## Two band parameters from the effective density of states

**Lecturer:** Take an n-type oxide layer in a power device that runs at 500 K. It is a model system: one isotropic conduction-band minimum, two spin states for each wave vector, and energies $E$ counted from the minimum. The band obeys

$$E(1+aE)=\frac{\hbar^2k^2}{2m^*},\qquad a>0,$$

where $m^*$ is the mass at the band edge and $a$ measures the non-parabolicity. Neither depends on temperature in this model. With $g(E)$ the density of states per volume and energy, a calculation has summed the Boltzmann factors over the band,

$$N_c(T)=\int_0^\infty g(E)\,e^{-E/k_BT}\,dE .$$

| Label | $T$ (K) | $N_c$ (cm⁻³) |
|---|---|---|
| $T_1$ | 300 | 4.509 × 10¹⁸ |
| $T_3$ | 400 | 7.035 × 10¹⁸ |
| $T_2$ | 500 | 9.962 × 10¹⁸ |

The values are made for this exercise and rounded to the last digit shown, so each is off by at most 5 × 10¹⁴ cm⁻³. Find $m^*$ and $a$ from the rows $T_1$ and $T_2$. The row $T_3$ stays aside as a test.

**Student:** Why two parameters? I could put the whole density of states into one parabolic mass and be done.

**Lecturer:** Then let each temperature tell you its mass. For a parabolic band with the free-electron mass $m_e$, the effective density of states is

$$N_e(T)=2\left(\frac{m_ek_BT}{2\pi\hbar^2}\right)^{3/2}.$$

Divide the data by it and call the ratio $y=N_c/N_e$. A parabolic band would have the mass $y^{2/3}m_e$. What do you get?

**Student:** At 300 K I get 0.3184 $m_e$, and at 500 K I get 0.3241 $m_e$. Couldn't rounding do that?

**Lecturer:** Compare the sizes. The ratio $r=y_2/y_1$ exceeds one by 0.0268. The largest relative rounding errors are 1.11 × 10⁻⁴ and 5.02 × 10⁻⁵, and their sum is smaller than that excess. A single parabolic mass can't serve both rows, so we need $a$.

### The forward problem

**Student:** Fine. Where does $a$ enter the density of states?

**Lecturer:** Count the states below $E$. With spin there are $k^3/(3\pi^2)$ of them per volume. Insert $k$ from the band equation and differentiate with respect to $E$:

$$g(E)=\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\sqrt{E(1+aE)}\,(1+2aE).$$

The square root comes from $k$, and the last factor is the derivative of $E(1+aE)$. Now set $x=E/k_BT$ and $b=ak_BT$. The integral becomes

$$N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}F(b),$$

$$F(b)=\frac{2}{\sqrt\pi}\int_0^\infty \sqrt{x}\,e^{-x}\,w(bx)\,dx,\qquad w(t)=\sqrt{1+t}\,(1+2t).$$

For $a=0$ we have $w=1$ and $F=1$, which is the parabolic result.

**Student:** And next you expand $w$ in $bx$. But $x$ runs to infinity. However small $b$ is, $bx$ isn't small everywhere.

**Lecturer:** That objection calls for a remainder bound. Write $w(t)=2(1+t)^{3/2}-(1+t)^{1/2}$. Then

$$w''(t)=\frac{3}{2}(1+t)^{-1/2}+\frac14(1+t)^{-3/2}.$$

For every $t\ge0$ this lies between $0$ and its value at $t=0$, which is $7/4$. Since $w(0)=1$ and $w'(0)=5/2$, Taylor's theorem gives

$$0\le w(t)-1-\frac52t\le\frac78t^2\qquad\text{for all } t\ge 0.$$

No smallness of $t$ is used. The Boltzmann factor then turns powers of $x$ into finite averages. With the weight $(2/\sqrt\pi)\sqrt x\,e^{-x}$,

$$\langle x\rangle=\frac32,\qquad \langle x^2\rangle=\frac{15}{4},\qquad \langle x^3\rangle=\frac{105}{8}.$$

**Student:** So the linear term is $\frac52\cdot\frac32\,b$, and the bound on the rest is $\frac78\cdot\frac{15}{4}\,b^2$.

**Lecturer:** Yes. To first order in $ak_BT$,

$$N_c\simeq2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}\left[1+\frac{15}{4}ak_BT\right],$$

and the bracket falls short of $F$ by no more than $\frac{105}{32}(ak_BT)^2$.

**Student:** You used Boltzmann factors. A doped layer has Fermi–Dirac occupation.

**Lecturer:** Let $\mu$ be the chemical potential, counted from the band minimum like $E$, and let $z=e^{-(E-\mu)/k_BT}$. The Fermi–Dirac occupation is $z/(1+z)$. Replacing it by $z$ makes an error of $z/(1+z)$ relative to $z$, which is less than $z$. In the band, $z$ is at most $e^{\mu/k_BT}$, and in the Boltzmann description this equals $n/N_c$, with $n$ the electron density. For an assumed density of 10¹⁶ cm⁻³ at 500 K, that ratio is 0.00100. This is the sense in which the layer is nondegenerate.

### The first inversion

**Student:** Then I can invert. The mass drops out of $r$:

$$r=\frac{1+\frac{15}{4}ak_BT_2}{1+\frac{15}{4}ak_BT_1}
\quad\Rightarrow\quad
a^{(1)}=\frac{4}{15}\,\frac{r-1}{k_B(T_2-rT_1)} .$$

The data give $a^{(1)}=$ 0.4323 eV⁻¹. Then I put it back at $T_2$,

$$\frac{m^{(1)}}{m_e}=\left[\frac{y_2}{1+\frac{15}{4}a^{(1)}k_BT_2}\right]^{2/3},$$

which gives 0.30983. Isn't that the answer?

**Lecturer:** It is the answer of the first-order formula. You have four digits in the data. Have you compared the dropped term with the rounding?

**Student:** With my $a^{(1)}$, the bound $\frac{105}{32}b^2$ at 500 K is 0.00114. The rounding error there is 5.02 × 10⁻⁵. So the bound on what I dropped is larger than the rounding. Does that spoil the whole method?

**Lecturer:** It tells you to keep one more term. Differentiate $w$ once more:

$$w'''(t)=-\frac34(1+t)^{-3/2}-\frac38(1+t)^{-5/2},$$

which lies between $-9/8$ and $0$ for $t\ge0$. Taylor's theorem and $\langle x^3\rangle$ then give

$$F(b)=F_2(b)-\delta,\qquad F_2(b)=1+\frac{15}{4}b+\frac{105}{32}b^2,\qquad 0\le\delta\le\frac{315}{128}b^3 .$$

### The second inversion

**Student:** With $F_2$ in the ratio I no longer have a linear equation.

**Lecturer:** You have a quadratic one. Multiply $r=F_2(ak_BT_2)/F_2(ak_BT_1)$ by its denominator and collect powers of $a$:

$$qa^2+pa-(r-1)=0,$$

$$p=\frac{15}{4}k_B(T_2-rT_1),\qquad q=\frac{105}{32}k_B^2(T_2^2-rT_1^2).$$

Here $r>1$ and $T_2>rT_1$, so $p$ and $q$ are positive. The product of the two roots is negative, which leaves one positive root:

$$a=\frac{2(r-1)}{p+\sqrt{p^2+4q(r-1)}} .$$

**Student:** That gives $a=$ 0.4213 eV⁻¹. It's lower than before. Is that an accident of the digits?

**Lecturer:** No. Your first value satisfies $pa^{(1)}=r-1$. Subtract the quadratic equation and you find

$$a^{(1)}-a=\frac{q}{p}\,a^2>0 .$$

The first-order formula has to make up for the missing upward curvature, so it overstates $a$. Now the mass:

$$\frac{m^*}{m_e}=\left[\frac{y_2}{F_2(ak_BT_2)}\right]^{2/3}.$$

**Student:** I get 0.30996. But why stop here? You dropped $\delta$ just as I dropped the quadratic term.

**Lecturer:** Apply the same criterion. At 500 K the bound on $\delta$ is 1.47 × 10⁻⁵, less than half the relative rounding error of that row. At $T_1$ the bound is smaller and the relative rounding error larger. As a separate test, I solve $r=F(ak_BT_2)/F(ak_BT_1)$ with the full integral. The root is $a=$ 0.4215 eV⁻¹.

### How errors carry through

**Student:** You quote four digits of $a$, but $a$ comes from a small difference between two large numbers. Shouldn't the errors blow up?

**Lecturer:** They are amplified, and we can calculate by how much. Let $\varepsilon_i=\delta N_i/N_i$ be the relative error of row $i$. Define the logarithmic slope

$$S_i=\frac{b_iF_2'(b_i)}{F_2(b_i)}=\frac{\frac{15}{4}b_i+\frac{105}{16}b_i^2}{F_2(b_i)},\qquad b_i=ak_BT_i .$$

Since $N_i\propto (m^*)^{3/2}F_2(b_i)$ at fixed $T_i$, small changes obey

$$\varepsilon_i=\frac32\frac{\delta m^*}{m^*}+S_i\frac{\delta a}{a},\qquad i=1,2.$$

Subtract one equation from the other to remove the mass.

**Student:** Then

$$\frac{\delta a}{a}=\frac{\varepsilon_2-\varepsilon_1}{S_2-S_1},$$

and putting this back,

$$\frac{\delta m^*}{m^*}=\frac23\,\frac{S_2\varepsilon_1-S_1\varepsilon_2}{S_2-S_1}.$$

**Lecturer:** Good. The slopes are $S_1=$ 0.0400 and $S_2=$ 0.0657. The amplification for $a$ is $1/(S_2-S_1)=$ 38.9.

**Student:** And the worst case? The signs of the rounding errors are unknown.

**Lecturer:** For $a$, the worst case has $\varepsilon_1$ and $\varepsilon_2$ of opposite sign, each at its limit. The same holds for the mass, because the two errors enter its formula with opposite signs as well. So replace each difference by a sum of absolute values:

$$|\delta a|\le a\,\frac{|\varepsilon_1|+|\varepsilon_2|}{S_2-S_1},\qquad
|\delta m^*|\le\frac{2m^*}{3}\,\frac{S_2|\varepsilon_1|+S_1|\varepsilon_2|}{S_2-S_1},$$

to first order in the errors. The result is

$$\text{non-parabolicity and mass, with rounding limits:}$$

- $a=$ 0.4213 ± 0.0026 eV⁻¹
- $m^*/m_e=$ 0.30996 ± 0.00007

**Student:** Can I treat those as two independent intervals?

**Lecturer:** No. Look at the signs. Raising $N_2$ and lowering $N_1$ raises $a$ and lowers $m^*$. The corner of the data that gives the largest $a$ gives the smallest mass. A pair with both parameters at their upper limits belongs to no corner of the rounding intervals.

**Student:** And was the second-order term worth the trouble?

**Lecturer:** The shift $a^{(1)}-a$ is 0.0110 eV⁻¹, more than three times the rounding limit of $a$. The mass also moved by more than its limit. With these data, the first-order inversion would have given values outside both intervals.

### Two other kinds of error

**Student:** Suppose the calculation has a wrong overall factor, say from its volume normalization. Then everything is lost, isn't it?

**Lecturer:** Put $\varepsilon_1=\varepsilon_2=\varepsilon$ into your formulas.

**Student:** The change of $a$ vanishes, and $\delta m^*/m^*=\frac23\varepsilon$. So the non-parabolicity survives a common factor, and the mass takes the damage.

**Lecturer:** Now the opposite case. Suppose that $N_c$ is deduced from a measured electron density and a measured distance $\varphi=-\mu$ of the chemical potential below the band edge:

$$N_c=n\,e^{\varphi/k_BT}.$$

Let $\varphi$ carry the same error $\delta\varphi$ at both temperatures.

**Student:** A constant offset. By the last argument, it should cancel.

**Lecturer:** Work out the relative errors before you decide.

**Student:** They are $\varepsilon_i=\delta\varphi/(k_BT_i)$. They differ, because the temperatures do. So it doesn't cancel:

$$\frac{\delta a}{a}=-\frac{\delta\varphi}{k_B}\,\frac{T_2-T_1}{T_1T_2\,(S_2-S_1)} .$$

**Lecturer:** Take an assumed offset of 1 meV. The linear formula changes $a$ by a fraction −0.602 of its value, more than half of it. Solving the quadratic equation again with the shifted data gives $a=$ 0.172 eV⁻¹. An overall factor leaves $a$ alone, while an offset in energy imitates non-parabolicity.

### The row kept aside

**Student:** Two data, two parameters. Any two numbers in a suitable range would have given me some $a$ and some $m^*$. Nothing so far tests the model.

**Lecturer:** That is the task of the row $T_3$. Predict it:

$$N_c(T_3)=N_e(T_3)\left(\frac{m^*}{m_e}\right)^{3/2}F_2(ak_BT_3).$$

**Student:** I get 7.0349 × 10¹⁸ cm⁻³, and the table has 7.035 × 10¹⁸ cm⁻³. The difference is smaller than the rounding limit of that row.

**Lecturer:** So the third row agrees with the band form, with no parameter left to adjust.

The plot below shows, for each row with its $T$ and $N_c$ held fixed, the edge mass that $F_2$ requires for a given $a$. At $a=0$ the three rows ask for three different masses. The curves of $T_1$ and $T_2$ cross at $a=$ 0.4213 eV⁻¹, and on the scale of the plot the curve of $T_3$ passes through the same point.

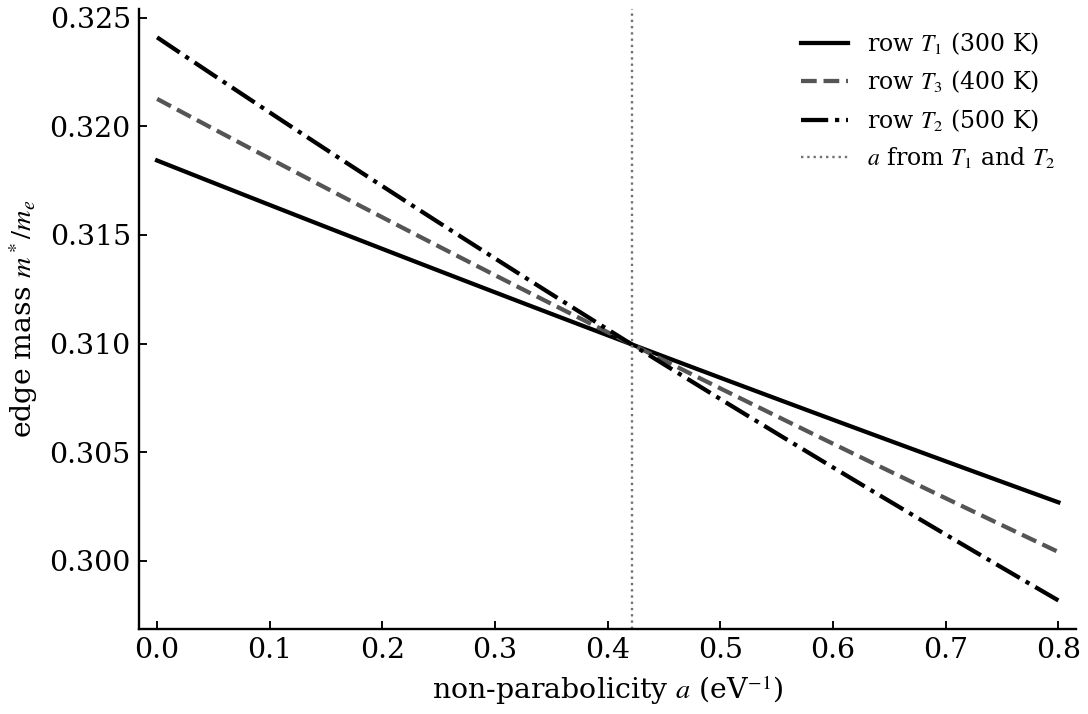

**Student:** And what does $a$ change in the device at 500 K?

**Lecturer:** At fixed electron density, $\varphi=k_BT\ln(N_c/n)$. Compared with a parabolic band of the same edge mass, the chemical potential therefore lies deeper by

$$\Delta\varphi=k_BT\ln F(ak_BT).$$

With $F_2$ for $F$, this is 2.88 meV. The density $n$ has dropped out, so the shift is the same for every doping that keeps the layer nondegenerate.

**Student:** Then show me the parameters behind the table.

**Lecturer:** The table was made from the full integral $F$ with the assumed values $m^*/m_e=$ 0.31 and $a=$ 0.42 eV⁻¹. Both lie inside your intervals.